# Film stress and thickness bow from radial overlay

A (111) silicon wafer of radius $R=$ 150 mm and thickness $h=$ 0.775 mm carries a carbon hard mask. I want the film stress $\sigma$ (tension positive) and the parabolic coefficient $\beta$ in

$$t(r)=t_0(1+\beta\rho^2),\qquad \rho=r/R .$$

The centre thickness is $t_0=$ 300 ± 3 nm. The data below are made for this exercise and rounded. They are azimuthal means of the outward displacement $u$ of wafer marks, from bare to coated wafer, with no magnification correction. Each has an independent standard error $s=$ 0.1 nm, rounding included.

| $r$ (mm) | $u$ (nm) |
|---|---|
| 30 | 7.2 |
| 60 | 14.1 |
| 90 | 20.9 |
| 120 | 26.8 |
| 144 | 31.3 |

## Forward model

I assume a thin wafer, stress-free when bare, held flat without friction. The film stress is equibiaxial and uniform in the chucked state, so the film force per length is $F=\sigma t$. With substrate resultants $N_r,N_\theta$, force balance and the free edge give

$$(N_r+F)'+\frac{N_r-N_\theta}{r}=0,\qquad N_r(R)+F(R)=0 .$$

Plane stress gives $N_r=\frac{Eh}{1-\nu^2}(u'+\nu u/r)$, and $N_\theta$ follows by exchanging $u'$ and $u/r$. Hence

$$\left[\frac{(ru)'}{r}\right]'=-\frac{1-\nu^2}{Eh}F' .$$

I integrate twice, with $u(0)=0$, and fix the remaining constant at the edge. With $I(r)=\int_0^r F(s')\,s'\,ds'$,

$$u=-\frac{1-\nu}{Eh}\left[\frac{1+\nu}{r}I(r)+(1-\nu)\frac{r}{R^2}I(R)\right].$$

For the parabola this is $u=a\rho+b\rho^3$, where

$$a=A\left[1+\tfrac{(1-\nu)\beta}{4}\right],\quad b=\tfrac{(1+\nu)\beta}{4}A,\quad A=-\frac{(1-\nu)\sigma t_0R}{Eh}.$$

## Elastic constants

Compiled values (Oses 2018) are $C_{11}=$ 165.64, $C_{12}=$ 63.94 and $C_{44}=$ 79.51 GPa. The compliances are

$$s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad s_{12}=\frac{-C_{12}\,s_{11}}{C_{11}+C_{12}},\quad s_{44}=\frac1{C_{44}} .$$

Perpendicular unit vectors $n,m$ in the (111) plane satisfy $\sum n_i^4=1/2$ and $\sum n_i^2m_i^2=1/6$ at every azimuth. With $D=s_{11}-s_{12}-s_{44}/2$, cubic symmetry then gives

$$\frac1E=s_{11}-\frac D2,\qquad -\frac{\nu}{E}=s_{12}+\frac D6 ,$$

so $E=$ 169 GPa and $\nu=$ 0.262.

## Inversion

With $S_k=\sum\rho_i^k$, $P=\sum\rho_iu_i$, $Q=\sum\rho_i^3u_i$ and $\Delta=S_2S_6-S_4^2$, least squares gives

$$a=\frac{S_6P-S_4Q}{\Delta},\qquad b=\frac{S_2Q-S_4P}{\Delta}.$$

I get $a=$ 36.0 nm and $b=$ −3.72 nm. The residuals give $\chi^2=$ 2.55, below its expectation of 3 for five readings and two coefficients.

Radius $r$ runs from the centre to the edge in the plot of $u/\rho$, with $R=$ 150 mm, $a=$ 36.0 nm and $b=$ −3.72 nm held fixed. The readings follow the falling curve $a+b\rho^2$, whereas a uniform film ($\beta=0$) would give a horizontal line, drawn at its least-squares level $P/S_2=$ 33.5 nm.

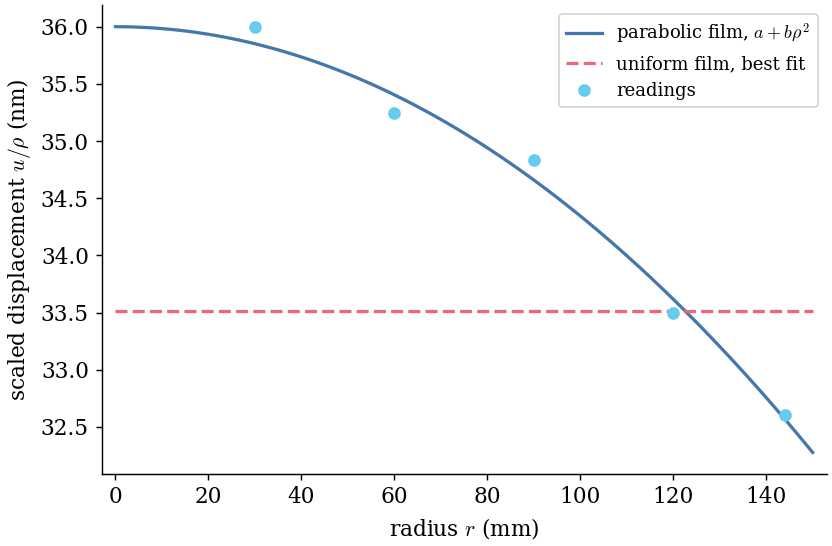

Eliminating $\beta$, with $q=(1-\nu)/(1+\nu)$,

$$A=a-qb,\qquad \beta=\frac{4b}{(1+\nu)A},\qquad \sigma=-\frac{EhA}{(1-\nu)Rt_0}.$$

## Errors

The fit has $V_a=s^2S_6/\Delta$, $V_b=s^2S_2/\Delta$ and $V_{ab}=-s^2S_4/\Delta$. To first order, with $E,\nu,h,R$ and the radii taken as error-free and the error of $t_0$ independent of the readings,

$$\delta A^2=V_a-2qV_{ab}+q^2V_b,$$

$$\delta\beta=\frac{4}{(1+\nu)A^2}\sqrt{b^2V_a-2abV_{ab}+a^2V_b},$$

$$\left(\frac{\delta\sigma}{\sigma}\right)^2=\left(\frac{\delta A}{A}\right)^2+\left(\frac{\delta t_0}{t_0}\right)^2 .$$

**Result:** $\beta=$ −0.309 ± 0.019 and $\sigma=$ −151 ± 2.0 MPa. The film is compressive and thins towards the edge. The error of $t_0$ enters $\sigma$ but not $\beta$, because $\beta$ depends on the ratio $b/a$ and on $\nu$.